\section*{Ring current from a copper disk at open circuit}

Copper metal reacts with Cu(II) to form Cu(I):
\begin{equation}
\mathrm{Cu + Cu(II) \rightleftharpoons 2\,Cu(I)},\qquad
K=\frac{[\mathrm{Cu(I)}]^2}{[\mathrm{Cu(II)}]} .
\label{eq:K}
\end{equation}
The constant $K$ is written with concentrations, so it has the unit of a concentration. A copper disk with no external current can therefore release Cu(I), and a concentric ring downstream can oxidise part of it. The ring current measures this release and gives $K$.

\subsection*{Problem}

A rotating ring-disk electrode with a copper disk and an inert ring stands in a dilute Cu(II) sulfate bath under nitrogen. The disk is at open circuit. The ring is held at a potential where each Cu(I) ion that reaches it is oxidised to Cu(II), while Cu(II) does not react there. The data are as follows.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
Bulk Cu(II), $c$ & 10 mM & given\\
Bulk Cu(I) at the start & 0 & given\\
Rotation frequency, $f$ & 25 s$^{-1}$ & given\\
Disk area, $A$ & 0.2 cm$^2$ & given\\
Collection efficiency, $N$ & 0.25 & given\\
Bath volume, $V$ & 250 cm$^3$ & given\\
Equilibrium constant, $K$ & 0.001 mM & assumed\\
Diffusivity of Cu(I), $D_1$ & 800 $\mu$m$^2$\,s$^{-1}$ & assumed\\
Diffusivity of Cu(II), $D_2$ & 600 $\mu$m$^2$\,s$^{-1}$ & assumed\\
Kinematic viscosity, $\nu$ & 1 mm$^2$\,s$^{-1}$ & assumed
\end{tabular}
\end{center}

Here $1\,\mathrm{mM}=1\,\mathrm{mol\,m^{-3}}$. The assumed values define a model bath, and the numerical results belong to that model.

\begin{enumerate}
\item[(a)] Derive the ring current and calculate it.
\item[(b)] Find the error made when the Cu(II) concentration at the disk is replaced by its bulk value.
\item[(c)] A second model bath has the same $c$, $D_1$, $D_2$ and $\nu$, but an unknown $K$. In the same cell at the same rotation frequency the ring current is 5.0 $\mu$A. Find $K$.
\item[(d)] For the first bath, find the rate at which the disk loses copper. Estimate the time in which bulk Cu(I) reaches 1\,\% of its concentration at the disk.
\end{enumerate}

\subsection*{Premises and sign convention}

Oxidation currents are positive. The flow is steady and laminar, and an inert supporting electrolyte in excess suppresses migration. The electrolyte potential is uniform along the disk. Reaction~\eqref{eq:K} is at equilibrium at the disk surface. Nitrogen has removed dissolved oxygen, and no other oxidant is present. Cu(I) does not react in solution. Radial diffusion is neglected against radial convection.

\subsection*{Solution}

\subsubsection*{Step 1: transport between disk and solution}

Let $z$ be the distance from the electrode plane, $r$ the distance from the axis, and $\omega=2\pi f$ the angular velocity. The leading terms of the von K\'arm\'an flow near the plane are
\begin{equation}
v_r=\kappa r z,\qquad v_z=-\kappa z^2,\qquad
\kappa=a\,\omega^{3/2}\nu^{-1/2},
\label{eq:flow}
\end{equation}
with $a=0.51023$. They are used throughout the diffusion layer. They satisfy continuity, because
\begin{equation}
\frac1r\frac{\partial(rv_r)}{\partial r}+\frac{\partial v_z}{\partial z}
=2\kappa z-2\kappa z=0 .
\end{equation}

The surface concentrations are uniform over the disk, and $v_z$ does not depend on $r$. The concentration $C$ of either ion above the disk then depends on $z$ alone:
\begin{equation}
D\frac{d^2C}{dz^2}=-\kappa z^2\frac{dC}{dz}.
\end{equation}
One integration gives
\begin{equation}
\frac{dC}{dz}=C'(0)\exp\!\left(-\frac{\kappa z^3}{3D}\right).
\end{equation}
A second integration, from the surface to the bulk, gives
\begin{equation}
C_\infty-C_0=C'(0)\int_0^\infty
\exp\!\left(-\frac{\kappa z^3}{3D}\right)dz
=C'(0)\,\Gamma\!\left(\tfrac43\right)
\left(\frac{3D}{\kappa}\right)^{1/3}.
\end{equation}
The molar flux away from the disk is $J=-DC'(0)$. Hence
\begin{equation}
J=m\,(C_0-C_\infty),\qquad
m=B\,D^{2/3}\nu^{-1/6}\omega^{1/2},\qquad
B=\frac{(a/3)^{1/3}}{\Gamma(4/3)} .
\label{eq:levich}
\end{equation}
The numerical coefficient is $B=0.62$, with $\omega$ in radians per second. The transfer coefficient $m$ has the unit of a velocity. Write $m_1$ for Cu(I) and $m_2$ for Cu(II).

For the present cell $\omega=157\,\mathrm{rad\,s^{-1}}$, and
\begin{equation}
m_1=67.0\,\mathrm{\mu m\,s^{-1}},\qquad
m_2=55.3\,\mathrm{\mu m\,s^{-1}} .
\end{equation}

\subsubsection*{Step 2: zero net current does not mean zero flux}

The overall reaction at the disk consists of two electrode reactions:
\begin{align}
\mathrm{Cu}&\rightarrow \mathrm{Cu(I)}+e^- ,\\
\mathrm{Cu(II)}+e^-&\rightarrow \mathrm{Cu(I)} .
\end{align}
At open circuit their net rates are equal, since the first supplies the electrons that the second consumes. Each Cu(II) ion that arrives therefore leads to two Cu(I) ions that leave. Let $s$ be the Cu(I) concentration and $c_s$ the Cu(II) concentration at the disk surface. With zero Cu(I) in the bulk,
\begin{equation}
J_1=m_1s=2m_2(c-c_s).
\label{eq:balance}
\end{equation}
Since $m$ is proportional to $D^{2/3}$, this becomes
\begin{equation}
c_s=c-\frac{\lambda s}{2},\qquad
\lambda=\frac{m_1}{m_2}=\left(\frac{D_1}{D_2}\right)^{2/3}.
\label{eq:cs}
\end{equation}
The Cu(II) concentration at the surface is below its bulk value, because Cu(II) must diffuse inward to sustain the release.

\subsubsection*{Step 3: surface equilibrium}

Equilibrium requires $s^2=Kc_s$. With Eq.~\eqref{eq:cs},
\begin{equation}
s^2+\frac{\lambda K}{2}s-Kc=0 .
\label{eq:quad}
\end{equation}
The product of the two roots is $-Kc$, which is negative, so one root is positive. That root is the concentration:
\begin{equation}
s=-\frac{\lambda K}{4}
+\sqrt{\left(\frac{\lambda K}{4}\right)^2+Kc}\; .
\label{eq:s}
\end{equation}
Both terms under the root have the unit of a concentration squared, so $s$ has the unit of a concentration.

The same concentrations show that Cu(I) above the disk has no tendency to turn back into metal and Cu(II). With increasing $z$, Cu(I) falls from $s$ to zero and Cu(II) rises from $c_s$ to $c$. The quotient $[\mathrm{Cu(I)}]^2/[\mathrm{Cu(II)}]$ equals $K$ at the surface and lies below $K$ everywhere above it. The reverse of reaction~\eqref{eq:K} would need a quotient above $K$.

\subsubsection*{Step 4: what the ring collects}

The collection efficiency $N$ is the fraction of the Cu(I) released by the disk that reacts at the ring. Its dependence on the conditions follows from the transport equation for Cu(I),
\begin{equation}
\kappa rz\frac{\partial C}{\partial r}
-\kappa z^2\frac{\partial C}{\partial z}
=D_1\frac{\partial^2C}{\partial z^2}.
\end{equation}
With the scaled distance $\zeta=z(\kappa/D_1)^{1/3}$ it becomes
\begin{equation}
r\zeta\frac{\partial C}{\partial r}
-\zeta^2\frac{\partial C}{\partial\zeta}
=\frac{\partial^2C}{\partial\zeta^2}.
\label{eq:scaled}
\end{equation}
Neither $D_1$, $\nu$ nor $\omega$ remains. The boundary conditions are $C=s$ on the disk, zero normal gradient on the insulating gap, $C=0$ on the ring and $C=0$ in the bulk. The equation is linear, so $C$ is proportional to $s$, and this factor cancels in the collected fraction. Thus $N$ depends on the electrode radii alone, through their ratios. Since radial convection points outward and radial diffusion is neglected, the ring does not alter the flux at the disk.

The disk releases $AJ_1=Am_1s$ moles of Cu(I) per unit time. The ring receives the fraction $N$ and takes one electron from each ion:
\begin{equation}
I_R=NFA\,m_1s
=B\,NFA\,D_1^{2/3}\nu^{-1/6}\omega^{1/2}\,s .
\label{eq:IR}
\end{equation}
Together with Eq.~\eqref{eq:s}, this is the ring current in terms of the bulk concentration. An equivalent form uses the surface concentration of Cu(II):
\begin{equation}
I_R=B\,NFA\,D_1^{2/3}\nu^{-1/6}\omega^{1/2}\sqrt{Kc_s}\; .
\label{eq:IRcs}
\end{equation}

\subsubsection*{Part (a): numerical ring current}

The diffusivity factor is $\lambda=1.21$. Equation~\eqref{eq:s} gives
\begin{equation}
s=0.09970\,\mathrm{mol\,m^{-3}}
=0.09970\,\mathrm{mM}.
\end{equation}
The flux of Cu(I) is
\begin{equation}
J_1=m_1s=0.668\,\mathrm{nmol\,cm^{-2}\,s^{-1}} .
\end{equation}
The ring current follows as
\begin{align}
I_R&=NFAJ_1\nonumber\\
&=(0.25)(96485\,\mathrm{C\,mol^{-1}})
(0.2\,\mathrm{cm^2})
(0.668\,\mathrm{nmol\,cm^{-2}\,s^{-1}})\nonumber\\
&=3.22\,\mathrm{\mu A}.
\end{align}
In the units, mol and cm$^2$ cancel, and $1\,\mathrm{nC\,s^{-1}}=1\,\mathrm{nA}$.

The disk shows no net current, yet its two electrode reactions each run at a current density of magnitude
\begin{equation}
\frac{FJ_1}{2}=32.2\,\mathrm{\mu A\,cm^{-2}} .
\end{equation}
The factor one half enters because each reaction supplies half of the Cu(I).

\subsubsection*{Part (b): use of the bulk concentration}

Replacing $c_s$ by $c$ in Eq.~\eqref{eq:IRcs} gives the short formula
\begin{equation}
I_0=B\,NFA\,D_1^{2/3}\nu^{-1/6}\omega^{1/2}\sqrt{Kc}\; .
\label{eq:short}
\end{equation}
Dividing Eq.~\eqref{eq:s} by $\sqrt{Kc}$ yields
\begin{equation}
\frac{I_R}{I_0}=\sqrt{1+\varepsilon^2}-\varepsilon,\qquad
\varepsilon=\frac{\lambda}{4}\sqrt{\frac{K}{c}}\; .
\end{equation}
For positive $\varepsilon$, the square root lies between $1$ and $1+\varepsilon$. Therefore
\begin{equation}
1-\varepsilon<\frac{I_R}{I_0}<1 .
\label{eq:bound}
\end{equation}
The short formula gives too large a current, and the excess is less than the fraction $\varepsilon$ of $I_0$. For this bath
\begin{equation}
\varepsilon=0.00303,\qquad
I_0=3.233\,\mathrm{\mu A},\qquad
I_R=3.223\,\mathrm{\mu A}.
\end{equation}
The excess is 0.30\,\% of $I_0$.

The ring current from the full result and from the short formula is plotted against $K$ on logarithmic axes, with $c=10$ mM, $f=25\,\mathrm{s^{-1}}$ and the other data of the first bath held fixed. At small $K$ the two curves coincide. At large $K$ the short formula keeps rising as $\sqrt K$, whereas the full result levels off towards $2NFAm_2c$, the limit that Eq.~\eqref{eq:balance} sets when $c_s$ tends to zero and the supply of Cu(II) controls the release.

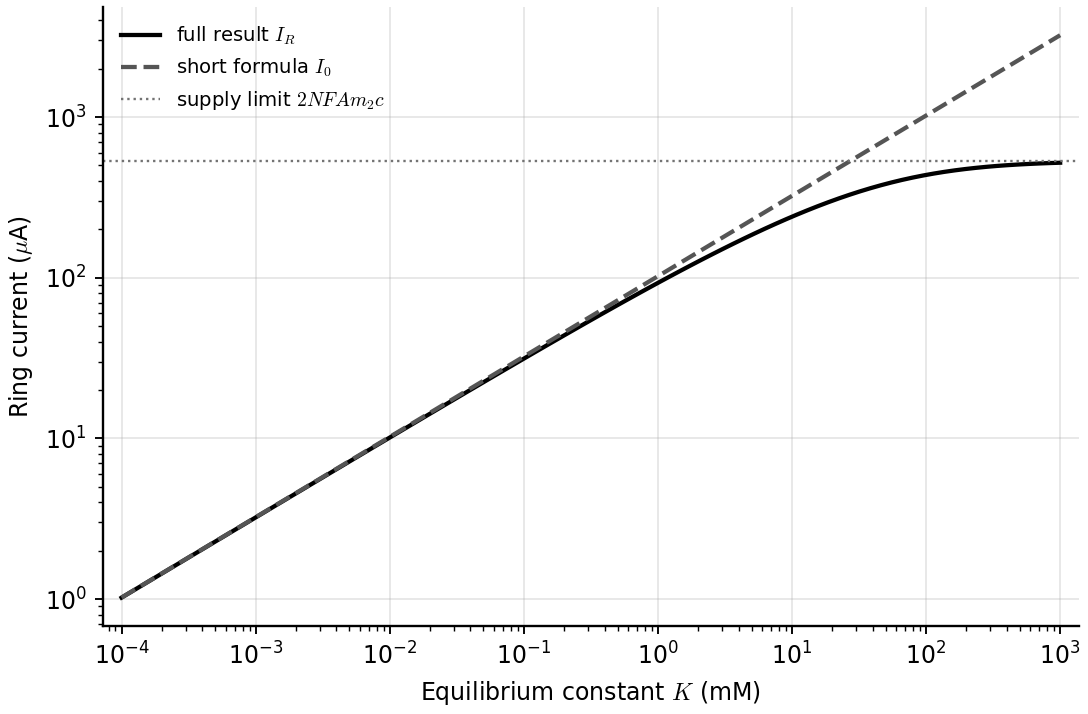

Two changes of operating conditions test the model. First, $s$ in Eq.~\eqref{eq:s} does not contain $\omega$, and $N$ does not depend on $\omega$. The ring current is therefore proportional to $\omega^{1/2}$, and a fourfold rotation frequency doubles it. Secondly, differentiating Eq.~\eqref{eq:quad} with respect to $c$ gives the logarithmic slope
\begin{equation}
\frac{d\ln I_R}{d\ln c}=\frac{1+\eta}{2+\eta},\qquad
\eta=\frac{\lambda K}{2s}.
\label{eq:slope}
\end{equation}
At the given concentration this slope is 0.5015. A slope of one half is the limit for small $\eta$. It reflects the formation of two Cu(I) ions from one Cu(II) ion.

\subsubsection*{Part (c): equilibrium constant from a ring reading}

For the second bath, Eq.~\eqref{eq:IR} gives the surface concentration directly from the reading:
\begin{equation}
s=\frac{I_R}{NFAm_1}=0.155\,\mathrm{mol\,m^{-3}} .
\end{equation}
Equations~\eqref{eq:K} and \eqref{eq:cs} then give
\begin{equation}
K=\frac{s^2}{c-\lambda s/2}
=2.41\,\mathrm{mmol\,m^{-3}}
=2.41\,\mathrm{\mu M}.
\label{eq:Kfit}
\end{equation}
The numerator is a squared concentration and the denominator a concentration, so the unit is correct.

The short formula shows how input errors propagate. Solving Eq.~\eqref{eq:short} for $K$ gives
\begin{equation}
K\simeq\frac{1}{c}\left(\frac{I_R}{NFAm_1}\right)^2
\propto \frac{I_R^2}{N^2A^2D_1^{4/3}c}\; .
\end{equation}
To first order, a small relative error in the current or in $N$ causes a relative error in $K$ of twice its size. A small relative error in $D_1$ causes one of four thirds its size.

\subsubsection*{Part (d): copper loss and Cu(I) build-up}

Half of the released Cu(I) comes from the metal. With the atomic mass $M=63.546\,\mathrm{amu}$, the mass loss per unit area and time is
\begin{equation}
w=\frac{J_1}{2}N_{\mathrm A}M
=21.2\,\mathrm{ng\,cm^{-2}\,s^{-1}},
\end{equation}
where $N_{\mathrm A}$ is the Avogadro constant.

The ring converts the fraction $N$ of the released Cu(I) back to Cu(II). The remaining fraction $1-N$ enters the bath. Take the bath as well mixed and hold the accumulation rate at its initial value. The bulk concentration $b$ of Cu(I) then obeys
\begin{equation}
V\frac{db}{dt}=(1-N)Am_1s .
\end{equation}
The time at which $b=\varphi s$, with $\varphi=1\,\%$, is
\begin{equation}
t=\frac{\varphi V}{(1-N)Am_1}
=41\,\mathrm{min}.
\label{eq:time}
\end{equation}
The surface concentration $s$ cancels, so this estimate does not depend on $K$. A larger bath volume lengthens the time in proportion, whereas a fourfold rotation frequency halves it.

\subsubsection*{Results}

The model bath gives a ring current of 3.22 $\mu$A with zero net current at the disk. The short formula with the bulk concentration overestimates it by less than the fraction $\varepsilon=0.00303$ of $I_0$. The reading from the second bath corresponds to $K=2.41\,\mathrm{\mu M}$. In the first bath the disk loses 21.2 ng of copper per cm$^2$ and second, and bulk Cu(I) reaches 1\,\% of its surface value after an estimated 41 min.